# One-centre Coulomb metric of spherical Gaussians

## Conventions

We use Hartree atomic units: lengths are in bohr, Gaussian exponents in bohr$^{-2}$ and energies in hartree, $E_\mathrm{h}$. The spherical harmonics, real or complex, are orthonormal on the unit sphere, $\int Y_{lm}^*Y_{l'm'}\,d\Omega=\delta_{ll'}\delta_{mm'}$. A spherical Gaussian centred at the origin is the unnormalised function

$$g^a_{lm}(\mathbf r)=r^l\,Y_{lm}(\hat{\mathbf r})\,e^{-ar^2},\qquad a>0 .$$

For continuous, bounded and absolutely integrable functions we define the Coulomb integral and the Fourier transform by

$$(f|g)=\iint\frac{f^*(\mathbf r_1)\,g(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2,\qquad \tilde f(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}f(\mathbf r)\,d^3r .$$

The **Coulomb metric** of a set of functions is the matrix of their mutual Coulomb integrals. The substitution $u=\gamma r^2$ in Euler's integral for $\Gamma$ gives the Gaussian moment

$$\int_0^\infty r^{\mu}e^{-\gamma r^2}\,dr=\frac{\Gamma\!\left(\frac{\mu+1}{2}\right)}{2\,\gamma^{(\mu+1)/2}},\qquad \mu>-1,\quad \gamma>0. \tag{1}$$

## Problem 1. The radial Fourier–Bessel integral

Let $j_l$ be the spherical Bessel function. Evaluate

$$R_l(k)=\int_0^\infty r^{l+2}\,j_l(kr)\,e^{-ar^2}\,dr .$$

**Solution.** Insert the power series

$$j_l(x)=\frac{\sqrt\pi}{2}\sum_{\nu=0}^\infty\frac{(-1)^\nu\,(x/2)^{2\nu+l}}{\nu!\;\Gamma(\nu+l+\frac32)} .$$

Term $\nu$ contains the moment (1) with $\mu=2\nu+2l+2$, which equals $\Gamma(\nu+l+\frac32)/(2a^{\nu+l+3/2})$. This gamma function cancels the one in the denominator of the series, leaving

$$R_l(k)=\frac{\sqrt\pi}{4}\,\frac{(k/2)^l}{a^{l+3/2}}\sum_{\nu=0}^\infty\frac{1}{\nu!}\left(-\frac{k^2}{4a}\right)^{\nu}.$$

The same sum with every term taken positive converges, so Fubini's theorem permits the exchange of sum and integral. Summing the exponential series gives

$$R_l(k)=\frac{\sqrt\pi\;k^l}{2^{l+2}\,a^{l+3/2}}\;e^{-k^2/4a}. \tag{2}$$

## Problem 2. The Fourier transform of a spherical Gaussian

Find $\tilde g^a_{lm}(\mathbf k)$.

**Solution.** The plane wave has the Rayleigh expansion

$$e^{-i\mathbf k\cdot\mathbf r}=4\pi\sum_{L,M}(-i)^L j_L(kr)\,Y_{LM}(\hat{\mathbf k})\,Y^*_{LM}(\hat{\mathbf r}).$$

Multiply it by $g^a_{lm}$ and integrate over the directions of $\mathbf r$. Orthonormality selects the term $L=l$, $M=m$. The remaining radial integral, including the factor $r^2$ of the volume element, is $R_l(k)$. Hence $\tilde g^a_{lm}=4\pi(-i)^lY_{lm}(\hat{\mathbf k})R_l(k)$, and with (2),

$$\tilde g^a_{lm}(\mathbf k)=\left(\frac{\pi}{a}\right)^{3/2}\left(\frac{-ik}{2a}\right)^{l}Y_{lm}(\hat{\mathbf k})\,e^{-k^2/4a}. \tag{3}$$

The transform is again a spherical Gaussian, with the same $l$ and $m$ and with exponent $1/(4a)$. The value of a transform at $\mathbf k=0$ is the total charge of the function, so the Gaussians with $l>0$ carry no net charge.

## Problem 3. The Coulomb integral in Fourier space

Write $(f|g)$ as an integral over $\mathbf k$, and show that it is an inner product.

**Solution.** First replace the kernel $1/r$ by the absolutely integrable kernel $e^{-\eta r}/r$ with $\eta>0$. After the angular integration its transform is

$$\frac{4\pi}{k}\int_0^\infty e^{-\eta r}\sin kr\,dr=\frac{4\pi}{k^2+\eta^2}.$$

The convolution theorem and Parseval's theorem turn the screened Coulomb integral into

$$\int\frac{d^3k}{(2\pi)^3}\,\tilde f^*(\mathbf k)\,\frac{4\pi}{k^2+\eta^2}\,\tilde g(\mathbf k).$$

Now let $\eta\to0$. In real space the integrand is bounded by $|f(\mathbf r_1)g(\mathbf r_2)|/|\mathbf r_1-\mathbf r_2|$, which is integrable because a bounded, integrable density has a bounded potential. In Fourier space the transforms are bounded and square integrable, and $1/k^2$ is integrable at the origin in three dimensions. Dominated convergence therefore applies to both forms. The factor $k^2$ in $d^3k=k^2\,dk\,d\Omega_k$ cancels the denominator of the kernel:

$$(f|g)=\frac{1}{2\pi^2}\int_0^\infty dk\int d\Omega_k\;\tilde f^*(\mathbf k)\,\tilde g(\mathbf k). \tag{4}$$

For two spherically symmetric functions the angular integral gives $4\pi$, and

$$(f|g)=\frac{2}{\pi}\int_0^\infty \tilde f^*(k)\,\tilde g(k)\,dk. \tag{5}$$

The form (4) is Hermitian and linear in $g$. For $g=f$ its integrand is $|\tilde f|^2$, so $(f|f)>0$ unless $f$ vanishes. These are the defining properties of an inner product.

## Problem 4. The metric

(a) Evaluate $(g^a_{lm}|g^b_{l'm'})$ from (3) and (4).

(b) Confirm the result by an integration in real space.

**Solution.** (a) The angular integral in (4) is $\int Y^*_{lm}Y_{l'm'}\,d\Omega_k=\delta_{ll'}\delta_{mm'}$. For $l=l'$ the phases $i^l$ and $(-i)^l$ multiply to one, and we are left with

$$(g^a_{lm}|g^b_{l'm'})=\delta_{ll'}\delta_{mm'}\,\frac{\pi}{2\,(ab)^{3/2}(4ab)^l}\int_0^\infty k^{2l}\exp\!\left(-\frac{a+b}{4ab}\,k^2\right)dk .$$

By (1) with $\mu=2l$ and $\gamma=(a+b)/(4ab)$, the integral is

$$\frac12\,\Gamma\!\left(l+\tfrac12\right)\left(\frac{4ab}{a+b}\right)^{l+1/2}.$$

The numerical factors combine to $4^{-l}\cdot\frac12\cdot4^{l+1/2}=1$, and the powers of $ab$ combine to $(ab)^{-1}$. Thus

$$\boxed{\;(g^a_{lm}|g^b_{l'm'})=\delta_{ll'}\,\delta_{mm'}\;\frac{\pi}{2}\,\frac{\Gamma(l+\frac12)}{ab\,(a+b)^{l+1/2}}\;} \tag{6}$$

The premises are a common centre, positive exponents, orthonormal harmonics and the unscreened kernel. The metric is block diagonal in $(l,m)$, and for a given set of exponents the $2l+1$ blocks of one $l$ are identical.

(b) Let $r_<$ and $r_>$ be the smaller and the larger of $r_1$ and $r_2$. The Laplace expansion reads

$$\frac{1}{|\mathbf r_1-\mathbf r_2|}=\sum_{L,M}\frac{4\pi}{2L+1}\,\frac{r_<^L}{r_>^{L+1}}\,Y_{LM}(\hat{\mathbf r}_1)\,Y^*_{LM}(\hat{\mathbf r}_2).$$

The two angular integrations give $\delta_{ll'}\delta_{mm'}\,4\pi/(2l+1)$. The region $r_2>r_1$ contributes the radial integral

$$\int_0^\infty dr_1\,r_1^{2l+2}e^{-ar_1^2}\int_{r_1}^\infty dr_2\,r_2\,e^{-br_2^2}=\frac{\Gamma(l+\frac32)}{4b\,(a+b)^{l+3/2}},$$

where the inner integral is $e^{-br_1^2}/(2b)$ and the outer one follows from (1). The region $r_1>r_2$ gives the same expression with $a$ and $b$ exchanged. A diagonal block therefore has the elements

$$\frac{4\pi}{2l+1}\,\frac{\Gamma(l+\frac32)}{4\,(a+b)^{l+3/2}}\left(\frac1a+\frac1b\right).$$

With $\Gamma(l+\frac32)=\frac12(2l+1)\,\Gamma(l+\frac12)$ and $1/a+1/b=(a+b)/(ab)$, this is (6).

## Problem 5. Normalisation and even-tempered sets

Take $N\ge2$ distinct exponents $a_i$ in one $(l,m)$ block. Scale each Gaussian by a positive factor to a function $\chi_i$ with $(\chi_i|\chi_i)=1$.

(a) Find $V_{ij}=(\chi_i|\chi_j)$ and show that $V$ is positive definite.

(b) For $l=0$, find the charge $q_i$ of $\chi_i$ and its Fourier transform.

(c) For an even-tempered set, $a_i=a_1\beta^{\,i-1}$ with $\beta>1$, find $V$. Give a lower bound on its condition number $\kappa=\lambda_{\max}/\lambda_{\min}$, the ratio of its extreme eigenvalues.

**Solution.** (a) Divide (6) by the square roots of the two diagonal elements. The factors $\pi/2$, $\Gamma(l+\frac12)$ and $ab$ cancel:

$$V_{ij}=\left(\frac{2\sqrt{a_ia_j}}{a_i+a_j}\right)^{l+1/2}. \tag{7}$$

Suppose that a combination of the radial Gaussians vanishes. Dividing it by the one with the smallest exponent and letting $r\to\infty$ shows that the coefficient of that Gaussian is zero, and repeating the step removes the others. The functions are thus linearly independent. Their Gram matrix $V$ in the inner product of Problem 3 is positive definite.

(b) Since $Y_{00}=1/\sqrt{4\pi}$, the Gaussian of unit charge is

$$n_a(\mathbf r)=\left(\frac a\pi\right)^{3/2}e^{-ar^2}=\sqrt{4\pi}\left(\frac a\pi\right)^{3/2}g^a_{00}(\mathbf r).$$

Equations (3) and (6), with $\Gamma(\frac12)=\sqrt\pi$, give

$$\tilde n_a(k)=e^{-k^2/4a},\qquad (n_a|n_b)=2\sqrt{\frac{ab}{\pi(a+b)}} .$$

In particular $(n_a|n_a)=\sqrt{2a/\pi}$, so that

$$\chi_i=q_i\,n_{a_i},\qquad q_i=\left(\frac{\pi}{2a_i}\right)^{1/4},\qquad \tilde\chi_i(k)=q_i\,e^{-k^2/4a_i}. \tag{8}$$

(c) The bracket in (7) equals $2/(\sqrt{a_i/a_j}+\sqrt{a_j/a_i})$, and $a_i/a_j=\beta^{\,i-j}$. Hence

$$V_{ij}=\left[\cosh\frac{(i-j)\ln\beta}{2}\right]^{-(l+1/2)}. \tag{9}$$

This is a Toeplitz matrix: its elements depend on the indices through $i-j$. It is independent of $a_1$, so a common scaling of all exponents leaves $\kappa$ unchanged.

Write $v=V_{12}$. The vectors $(1,\pm1,0,\dots,0)$ have the Rayleigh quotients $1\pm v$, which lie between $\lambda_{\min}$ and $\lambda_{\max}$. Therefore

$$\kappa\ge\frac{1+v}{1-v}, \tag{10}$$

with equality for $N=2$, where the two vectors are eigenvectors. Expanding (9) for $\beta\to1$ gives $v=1-(2l+1)(\ln\beta)^2/16+\dots$, so the bound diverges as $32/[(2l+1)(\ln\beta)^2]$. At fixed $\beta$, $v$ falls with increasing $l$, and the bound is largest for the s block. Appending an exponent keeps the old matrix as a principal submatrix, so by Cauchy's interlacing theorem it cannot lower $\kappa$.

## Problem 6. Fitting a density in the Coulomb metric

Let $\rho$ be a real density of unit charge, with $J=(\rho|\rho)$. Approximate it by $\rho_c=\sum_ic_i\chi_i$, built from real, linearly independent, Coulomb-normalised Gaussians on one centre.

(a) Minimise $D(\mathbf c)=(\rho-\rho_c|\rho-\rho_c)$ over real coefficients.

(b) Show that a density that is spherical about the centre has zero coefficients for $l>0$.

(c) Find the rise in the minimum of $D$ when $\rho_c$ is required to have unit charge.

**Solution.** (a) Define $t_i=(\chi_i|\rho)$. Then $D=J-2\,\mathbf c^{\mathsf T}\mathbf t+\mathbf c^{\mathsf T}V\mathbf c$. With $\mathbf c_0=V^{-1}\mathbf t$ and $\mathbf d=\mathbf c-\mathbf c_0$, completing the square gives

$$D=J-\mathbf t^{\mathsf T}V^{-1}\mathbf t+\mathbf d^{\mathsf T}V\mathbf d .$$

Because $V$ is positive definite, the minimum lies at $\mathbf d=0$. There the Coulomb integral of the fitted density with itself is $\mathbf c_0^{\mathsf T}V\mathbf c_0$, which we call $J_{\mathrm{fit}}$:

$$\mathbf c_0=V^{-1}\mathbf t,\qquad J_{\mathrm{fit}}=\mathbf t^{\mathsf T}V^{-1}\mathbf t,\qquad \Delta\equiv J-J_{\mathrm{fit}}=D(\mathbf c_0)\ge0. \tag{11}$$

The error $\Delta$ is the squared Coulomb norm of the residual density, so $J_{\mathrm{fit}}$ is a lower bound on $J$. Adding functions cannot increase $\Delta$, since the previous fit remains available with the new coefficients set to zero.

(b) The transform of a spherical density is independent of $\hat{\mathbf k}$. By (3) and (4), $t_i$ then contains the factor $\int Y^*_{lm}\,d\Omega_k$, which vanishes for $l>0$. By (6), $V$ is block diagonal, and so is $V^{-1}$. The coefficients of every block with $l>0$ are therefore zero.

(c) Let $\mathbf q$ collect the charges of the fitting functions. The unconstrained fit has the charge $Q=\mathbf q^{\mathsf T}\mathbf c_0$, so the constraint is $\mathbf q^{\mathsf T}\mathbf d=1-Q$. For a set with at least one s function, $\mathbf q\neq0$. The Cauchy–Schwarz inequality gives

$$(\mathbf q^{\mathsf T}\mathbf d)^2\le(\mathbf q^{\mathsf T}V^{-1}\mathbf q)\,(\mathbf d^{\mathsf T}V\mathbf d),$$

with equality when $\mathbf d$ is proportional to $V^{-1}\mathbf q$. The minimum of $D$ thus rises from $\Delta$ to $\Delta+P$, where

$$P=\frac{(1-Q)^2}{\mathbf q^{\mathsf T}V^{-1}\mathbf q}. \tag{12}$$

## Problem 7. A model density for H⁻

Consider two nonrelativistic electrons and a fixed point nucleus of charge $Z$. As a model, assume a restricted Hartree–Fock determinant with both electrons, of opposite spin, in the orbital $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$. The density to be fitted is the orbital product $\rho=\phi^2$, which has unit charge.

(a) Find $J$, and the $\zeta$ that minimises the energy for $Z=1$.

(b) Find $t_i$ for the s functions (8).

**Solution.** (a) With $p=2\zeta$, the transform of the density is

$$\tilde\rho(k)=\frac{4\zeta^3}{k}\int_0^\infty r\,e^{-pr}\sin kr\,dr=\frac{p^4}{(k^2+p^2)^2}.$$

Insert it in (5) and substitute $k=p\tan\theta$:

$$J=\frac{2p}{\pi}\int_0^{\pi/2}\cos^6\theta\,d\theta=\frac{2p}{\pi}\cdot\frac{5\pi}{32}=\frac{5\zeta}{8}.$$

Each electron has the kinetic energy $\frac12\int|\nabla\phi|^2d^3r=\zeta^2/2$ and the nuclear attraction $-Z\int\phi^2r^{-1}d^3r=-Z\zeta$. Electrons of opposite spin have no exchange term, so

$$E=\zeta^2-2Z\zeta+J=\zeta^2-2Z\zeta+\tfrac58\zeta. \tag{13}$$

The minimum lies at $\zeta=Z-\frac5{16}$, where $E=-\zeta^2$. For H⁻ this gives $\zeta=\frac{11}{16}$, $J=$ 0.42968750 $E_\mathrm{h}$ and $E=$ -0.47265625 $E_\mathrm{h}$. This energy lies above the hydrogen ground-state energy of $-\frac12E_\mathrm{h}$, so the model determinant does not bind the second electron against detachment.

(b) Put $s=1/(4a)$. Equation (5) gives

$$(n_a|\rho)=\frac{2p^4}{\pi}\int_0^\infty\frac{e^{-sk^2}}{(k^2+p^2)^2}\,dk=-\frac{p^3}{\pi}\,\frac{\partial F}{\partial p},\qquad F=\int_0^\infty\frac{e^{-sk^2}}{k^2+p^2}\,dk .$$

To find $F$, multiply it by $e^{-sp^2}$ and differentiate with respect to $s$. This removes the denominator, and (1) gives

$$\frac{\partial}{\partial s}\left(e^{-sp^2}F\right)=-\frac12\sqrt{\frac\pi s}\;e^{-sp^2}.$$

The product $e^{-sp^2}F$ vanishes as $s\to\infty$. Integrating from $s$ to infinity yields

$$F=\frac{\pi}{2p}\,e^{x^2}\operatorname{erfc}x,\qquad x=p\sqrt s=\frac{\zeta}{\sqrt a},$$

where $\operatorname{erfc}x=(2/\sqrt\pi)\int_x^\infty e^{-u^2}du$. The derivative of $e^{x^2}\operatorname{erfc}x$ is $2xe^{x^2}\operatorname{erfc}x-2/\sqrt\pi$, and $\partial x/\partial p=x/p$. Carrying out the derivative of $F$ and multiplying by $q_i$ gives

$$t_i=q_i\,\zeta\left[(1-2x_i^2)\,e^{x_i^2}\operatorname{erfc}x_i+\frac{2x_i}{\sqrt\pi}\right],\qquad x_i=\frac{\zeta}{\sqrt{a_i}}. \tag{14}$$

## Problem 8. An even-tempered s fitting set for H⁻

Fit the density of Problem 7, at $\zeta=\frac{11}{16}$, with an even-tempered set. Take the assumed parameters $a_1=$ 0.05 bohr$^{-2}$ and $\beta=$ 2.5. All results below belong to this model density and these assumed exponents.

(a) Solve the fit for $N=2$ in closed form.

(b) Find $J_{\mathrm{fit}}$, $\Delta$, $1-Q$, $P$ and $\kappa$ for $N=2,4,6,8$.

(c) Repeat the fit for $N=8$ with the same $a_1$ and the wider assumed ratio $\beta=$ 4.0.

(d) Find the energy of the model ion when $J$ is replaced by $J_{\mathrm{fit}}$.

**Solution.** By Problem 6(b), s functions suffice. The metric is (9) with $l=0$, the charges are given by (8), and the right-hand side is (14).

(a) The off-diagonal element is $v=(2\sqrt\beta/(1+\beta))^{1/2}=$ 0.95053. Equation (14) gives $t_1=$ 0.54549 and $t_2=$ 0.61928. Inverting the $2\times2$ metric gives

$$c_1=\frac{t_1-vt_2}{1-v^2},\qquad c_2=\frac{t_2-vt_1}{1-v^2},\qquad J_{\mathrm{fit}}=\frac{t_1^2+t_2^2-2vt_1t_2}{1-v^2}.$$

The values are $c_1=$ −0.4472, $c_2=$ 1.044 and $J_{\mathrm{fit}}=$ 0.4028 $E_\mathrm{h}$. Two functions recover 93.7 % of $J$.

(b) The exponents and the right-hand side for $N=8$ are listed below, together with the charge $c_iq_i$ that each function carries in that fit. The smaller sets use the first $N$ values of $a_i$ and $t_i$.

| $i$ | $a_i$ (bohr$^{-2}$) | $t_i$ | $c_iq_i$ for $N=8$ |
|---|---|---|---|
| 1 | 0.05 | 0.54549 | 0.00498 |
| 2 | 0.1250 | 0.61928 | 0.294 |
| 3 | 0.3125 | 0.65292 | 0.469 |
| 4 | 0.7812 | 0.63310 | 0.178 |
| 5 | 1.953 | 0.56963 | 0.0448 |
| 6 | 4.883 | 0.48532 | 0.00670 |
| 7 | 12.21 | 0.39974 | 0.00158 |
| 8 | 30.52 | 0.32324 | 2.61 × 10⁻⁴ |

Equations (11) and (12) and the eigenvalues of (9) then give:

| $N$ | $J_{\mathrm{fit}}$ ($E_\mathrm{h}$) | $\Delta$ ($E_\mathrm{h}$) | $1-Q$ | $P$ ($E_\mathrm{h}$) | $\kappa$ |
|---|---|---|---|---|---|
| 2 | 0.40279831 | 0.027 | 0.092 | 0.0012 | 39.4 |
| 4 | 0.42952743 | 1.6 × 10⁻⁴ | 0.0033 | 1.4 × 10⁻⁶ | 1370 |
| 6 | 0.42968704 | 4.6 × 10⁻⁷ | 2.7 × 10⁻⁴ | 9.0 × 10⁻⁹ | 6980 |
| 8 | 0.42968742 | 8.4 × 10⁻⁸ | 2.0 × 10⁻⁴ | 5.1 × 10⁻⁹ | 1.64 × 10⁴ |

The sets are nested. Down the table $J_{\mathrm{fit}}$ rises towards $J$ from below, in agreement with Problem 6(a). The condition number starts at the bound (10) and grows, in agreement with Problem 5(c). The charge error $1-Q$ is the integral of the residual density and is linear in it, whereas $\Delta$ is quadratic in it.

(c) With $\beta=$ 4.0 the element between neighbours drops to $v=$ 0.8944. The eight-function fit has $\kappa=$ 808 and $\Delta=$ 1.3 × 10⁻⁵ $E_\mathrm{h}$. Compared with the last row of the table, the wider set has a smaller condition number and a larger error.

The error of the larger sets passes through a minimum as the ratio grows, as the figure shows with $\Delta$ from (11) plotted against $\beta$ for $N=2,4,6,8$ at fixed $a_1=$ 0.05 bohr$^{-2}$ and $\zeta=\frac{11}{16}$. Adding functions lowers $\Delta$ at every ratio, but at $\beta=$ 4.0 the curves for $N=6$ and $N=8$ have nearly merged, so appending tighter Gaussians to so widely spaced a set gains almost nothing.

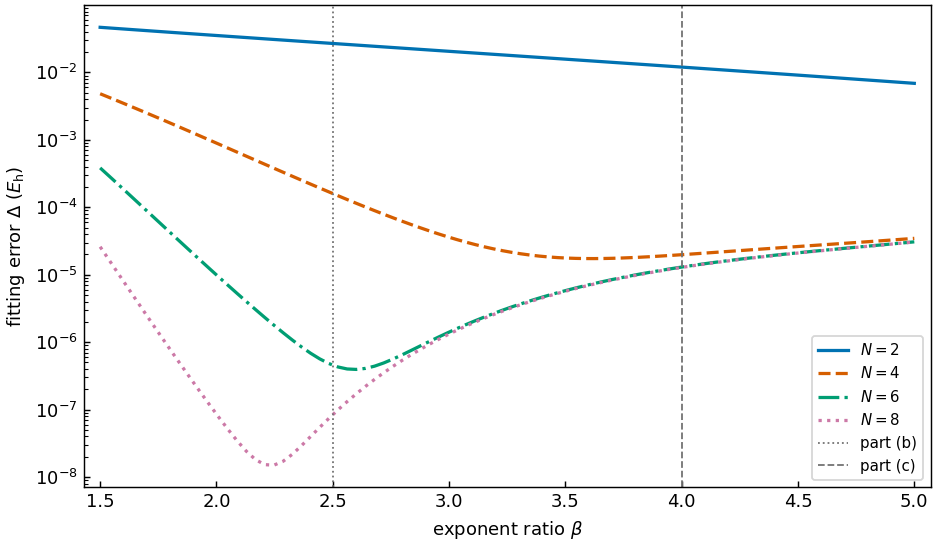

(d) The repulsion enters (13) through the single integral $J$. At fixed $\zeta$ the replacement therefore gives

$$E_{\mathrm{fit}}=\zeta^2-2Z\zeta+J_{\mathrm{fit}}=E-\Delta\le E .$$

For the eight-function set with $\beta=$ 2.5, the model H⁻ ion has $E_{\mathrm{fit}}=$ -0.47265633 $E_\mathrm{h}$. This lies below the unfitted energy of the same determinant by 8.4 × 10⁻⁸ $E_\mathrm{h}$, which is less than one microhartree.